Dear colleague,

The usual formula for the cascade-mixing width accumulated while one layer is removed assumes that the ions deposit their damage energy uniformly in depth. I show below where this assumption enters, derive the first correction when it is dropped, and evaluate it for a model of fluorine in SiO₂ under 300 eV Ar⁺. In that model the correction raises the variance by 12.5 %, and the result remains independent of the ion flux.

## Premises

A thin, dilute sheet of fluorine starts at depth $x_0$ in an oxide with $n$ atoms per unit volume. The oxide serves as a rigid frame. Let $z$ be the displacement of a fluorine atom in that frame, positive into the solid, and let $s$ be the thickness removed so far. The atom then lies at depth $x=x_0+z-s$ below the current surface.

- Each ion removes on average a fixed number $Y$ of atoms. The surface stays flat, and an ion flux $J$ moves it at the rate $ds/dt=YJ/n$.
- Each ion deposits damage energy $F(x)$ per unit depth. This profile travels with the surface and does not depend on $J$.
- Every atom, fluorine included, is displaced $\kappa F/(nE_d)$ times per unit fluence. This is the modified Kinchin–Pease rule, with $\kappa=2/5$ and displacement energy $E_d$.
- Displacements are independent random events, with the rate set by $F$ at the point of departure. Each changes $z$ by a jump $\xi$, drawn from one symmetric distribution with $\langle\xi^2\rangle=R^2$. Thus $R^2$ refers to the depth component: isotropic jumps of mean-square length $\ell^2$ have $R^2=\ell^2/3$.
- There is no thermal diffusion, and no fluorine is lost at the surface. I check the size of that loss in the example, for jumps of $\pm R$.

## Where uniformity enters

An atom jumps $\kappa FJ/(nE_d)$ times per unit time. Dividing by $ds/dt$ gives the number of jumps per unit thickness removed,

$$k(x)=\frac{\kappa F(x)}{YE_d}. \tag{1}$$

Both $J$ and $n$ have cancelled, whatever the shape of $F$. At fixed yield the fluorine distribution therefore depends on the thickness removed and not on the flux that removed it.

Averaged over the symmetric jumps, one event changes $z$ by zero, $z^2$ by $R^2$, and $z^3$ by $3zR^2$. Multiplying by the rate and averaging over the atoms gives

$$\frac{d\langle z\rangle}{ds}=0,\qquad \frac{d\langle z^2\rangle}{ds}=R^2\langle k\rangle,\qquad \frac{d\langle z^3\rangle}{ds}=3R^2\langle zk\rangle, \tag{2}$$

with $k$ taken at $x_0+z-s$. The centroid stays at $z=0$, so the variance is $\sigma^2=\langle z^2\rangle$.

The assumption enters in the second of these equations, when $\langle k\rangle$ is replaced by its starting value $k_0=k(x_0)$. Writing $F_0=F(x_0)$ and integrating over a layer of thickness $a$, we obtain

$$\sigma_0^2=k_0aR^2=\frac{\kappa F_0\,aR^2}{YE_d}. \tag{3}$$

This is the mean number of jumps, $k_0a$, times the mean-square jump. The replacement discards two effects. The receding surface carries the damage profile past the sheet, and the spreading sheet samples a range of depths.

## The first correction

Let $F$ be smooth and vary over a length $\lambda$ that is large compared with $a$, $R$ and $\sigma_0$. Define $p=F'(x_0)/F_0$ and $q=F''(x_0)/F_0$, of order $1/\lambda$ and $1/\lambda^2$. Then

$$k=k_0\left[1+p\,(z-s)+\tfrac12 q\,(z-s)^2+\dots\right].$$

Since $\langle z\rangle=0$, the variance obeys

$$\frac{d\sigma^2}{ds}=k_0R^2\left[1-ps+\tfrac12 q\,(s^2+\sigma^2)+\dots\right].$$

The term in $q$ is already of second order, so within it we may put $\sigma^2=k_0R^2s$. Integration from $0$ to $a$ gives, through second order in $1/\lambda$,

$$\sigma^2=\sigma_0^2\,(1+\delta_1+\delta_2),\qquad \delta_1=-\frac{pa}{2},\qquad \delta_2=q\left(\frac{a^2}{6}+\frac{\sigma_0^2}{4}\right). \tag{4}$$

The first correction, $\delta_1$, comes from the motion of the surface and contains none of $Y$, $R$ and $E_d$. It is positive where $F$ falls with depth, because etching brings the sheet into stronger damage, and negative where $F$ rises with depth. Spreading contributes nothing at this order: the extra jumps of the atoms on one side of the centroid balance the deficit on the other.

You can absorb $\delta_1$ by evaluating (3) at the depth that the sheet has halfway through the removal. Call that variance $\sigma_{\rm mid}^2$. From $F(x_0-a/2)=F_0(1-pa/2+qa^2/8+\dots)$ and (4) it follows that, through second order,

$$\sigma^2=\sigma_{\rm mid}^2\left[1+q\left(\frac{a^2}{24}+\frac{\sigma_0^2}{4}\right)\right]. \tag{5}$$

The gradient also changes the shape of the distribution. To first order $\langle zk\rangle=k_0p\sigma^2$, and the last equation of (2) integrates to

$$\langle z^3\rangle=\tfrac32\,p\,\sigma_0^4,\qquad \frac{\langle z^3\rangle}{\sigma^3}=\tfrac32\,p\,\sigma_0. \tag{6}$$

The distribution is thus skewed toward the side of stronger damage, although its centroid does not move.

## Size for fluorine in the oxide

For 300 eV Ar⁺ I assume an exponential damage profile,

$$F(x)=\frac{fE}{\lambda}\,e^{-x/\lambda},$$

whose integral over depth is the fraction $f$ of the ion energy $E$. All values in the following table are assumed parameters, so the results belong to this model and are not measured properties of SiO₂.

| Assumed parameter | Value |
|---|---|
| Damage fraction $f$ | 0.7 |
| Decay length $\lambda$ | 1 nm |
| Starting depth $x_0$ | 1.2 nm |
| Layer thickness $a$ | 0.25 nm |
| Yield $Y$, in atoms per ion | 1 |
| Displacement energy $E_d$ | 20 eV |
| Root-mean-square depth jump $R$ | 0.3 nm |

These give $F_0$ = 63.3 eV/nm and $k_0a$ = 0.316 jumps per atom, so (3) predicts $\sigma_0$ = 0.169 nm. For the exponential profile $p=-1/\lambda$ and $q=1/\lambda^2$, and the first correction is

$$\delta_1=\frac{a}{2\lambda}.$$

It adds 12.5 % to the variance and, to the same order, 6.25 % to the width. The next term, $\delta_2$, adds a further 1.75 % of $\sigma_0^2$. The skewness from (6) is −0.25, the negative sign meaning a tail toward the surface.

## A check without the expansion

Take jumps of $\pm R$ with equal probability, so that the atoms occupy sites $z=mR$ with integer $m$. The rate factorises as $k=k_0e^{s/\lambda}w_m$, with $w_m=e^{-mR/\lambda}$. In terms of the variable $N=k_0\lambda\,(e^{s/\lambda}-1)$, the site probabilities obey an equation with constant coefficients,

$$\frac{dP_m}{dN}=\tfrac12\left(w_{m-1}P_{m-1}+w_{m+1}P_{m+1}\right)-w_mP_m. \tag{7}$$

In the example $x_0=4R$ and $a<R$. The site $m=-4$ therefore lies on the original surface, while all deeper sites stay inside the solid. I set $w_{-4}=0$, so that atoms arriving there stop and are still counted, and I close the grid at the deep end with $w_8=0$. Starting with all atoms at $m=0$, a matrix exponential solves (7) up to $s=a$.

| Treatment | Variance (nm²) | Width (nm) | Excess over $\sigma_0^2$ (%) |
|---|---|---|---|
| Uniform damage, (3) | 0.02846 | 0.169 | 0 |
| With $\delta_1$ | 0.03202 | 0.179 | 12.5 |
| With $\delta_1$ and $\delta_2$ | 0.03252 | 0.180 | 14.3 |
| Halfway depth, $\sigma_{\rm mid}^2$ | 0.03225 | 0.180 | 13.3 |
| Solution of (7) | 0.03260 | 0.181 | 14.5 |

The first correction accounts for 86 % of the excess found from (7), and that solution has a skewness of −0.28. A fraction 1.7 × 10⁻⁴ of the fluorine reaches the surface site. Discarding those atoms lowers the variance by 0.72 %, less than a tenth of $\delta_1$, so for these jumps of $\pm R$ and this starting depth the loss at the surface does not mask the correction.

The three approximations are compared with the solution of (7) in the figure, which shows the excess over $\sigma_0^2$ for layers up to $a=R$, with $\lambda$ = 1 nm, $x_0$ = 1.2 nm, $R$ = 0.3 nm and the other parameters unchanged. The straight line $\delta_1=a/(2\lambda)$ gives most of the excess throughout, but falls further short as the layer thickens. Taking $F$ at the halfway depth recovers part of the remainder, and adding $\delta_2$ to $\delta_1$ recovers nearly all of it.

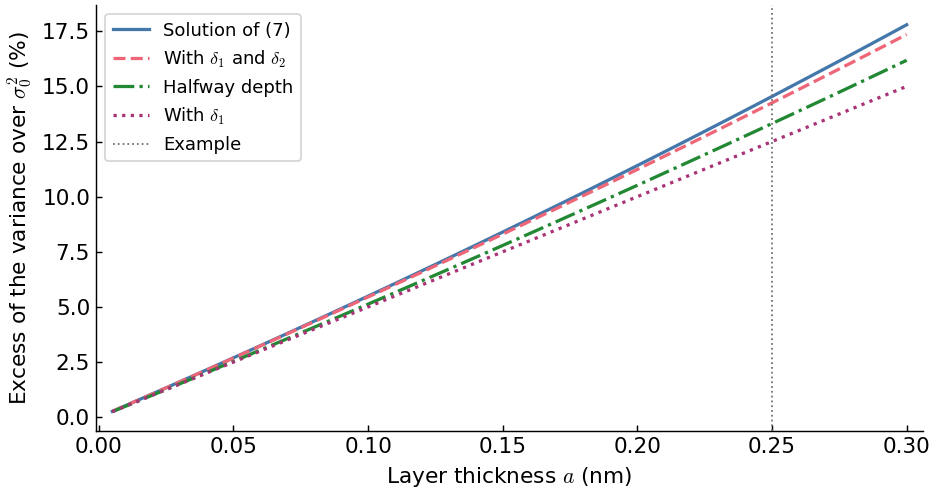

## Consequences for your measurement

By (1), varying the flux at fixed yield cannot test the uniformity of the damage, since the distribution is independent of flux for any $F(x)$. Provided the jumps are symmetric and no fluorine is lost at the surface, the third moment can test it: under these premises it vanishes for uniform damage and, by (6), takes the sign of $F'$ at first order.

If you extract $R^2/E_d$ from a variance by inverting (3) with $F$ at the starting depth, you will overestimate it by 14.5 % in this model. With $F$ taken at $x_0-a/2$, the overestimate falls to 1.1 %.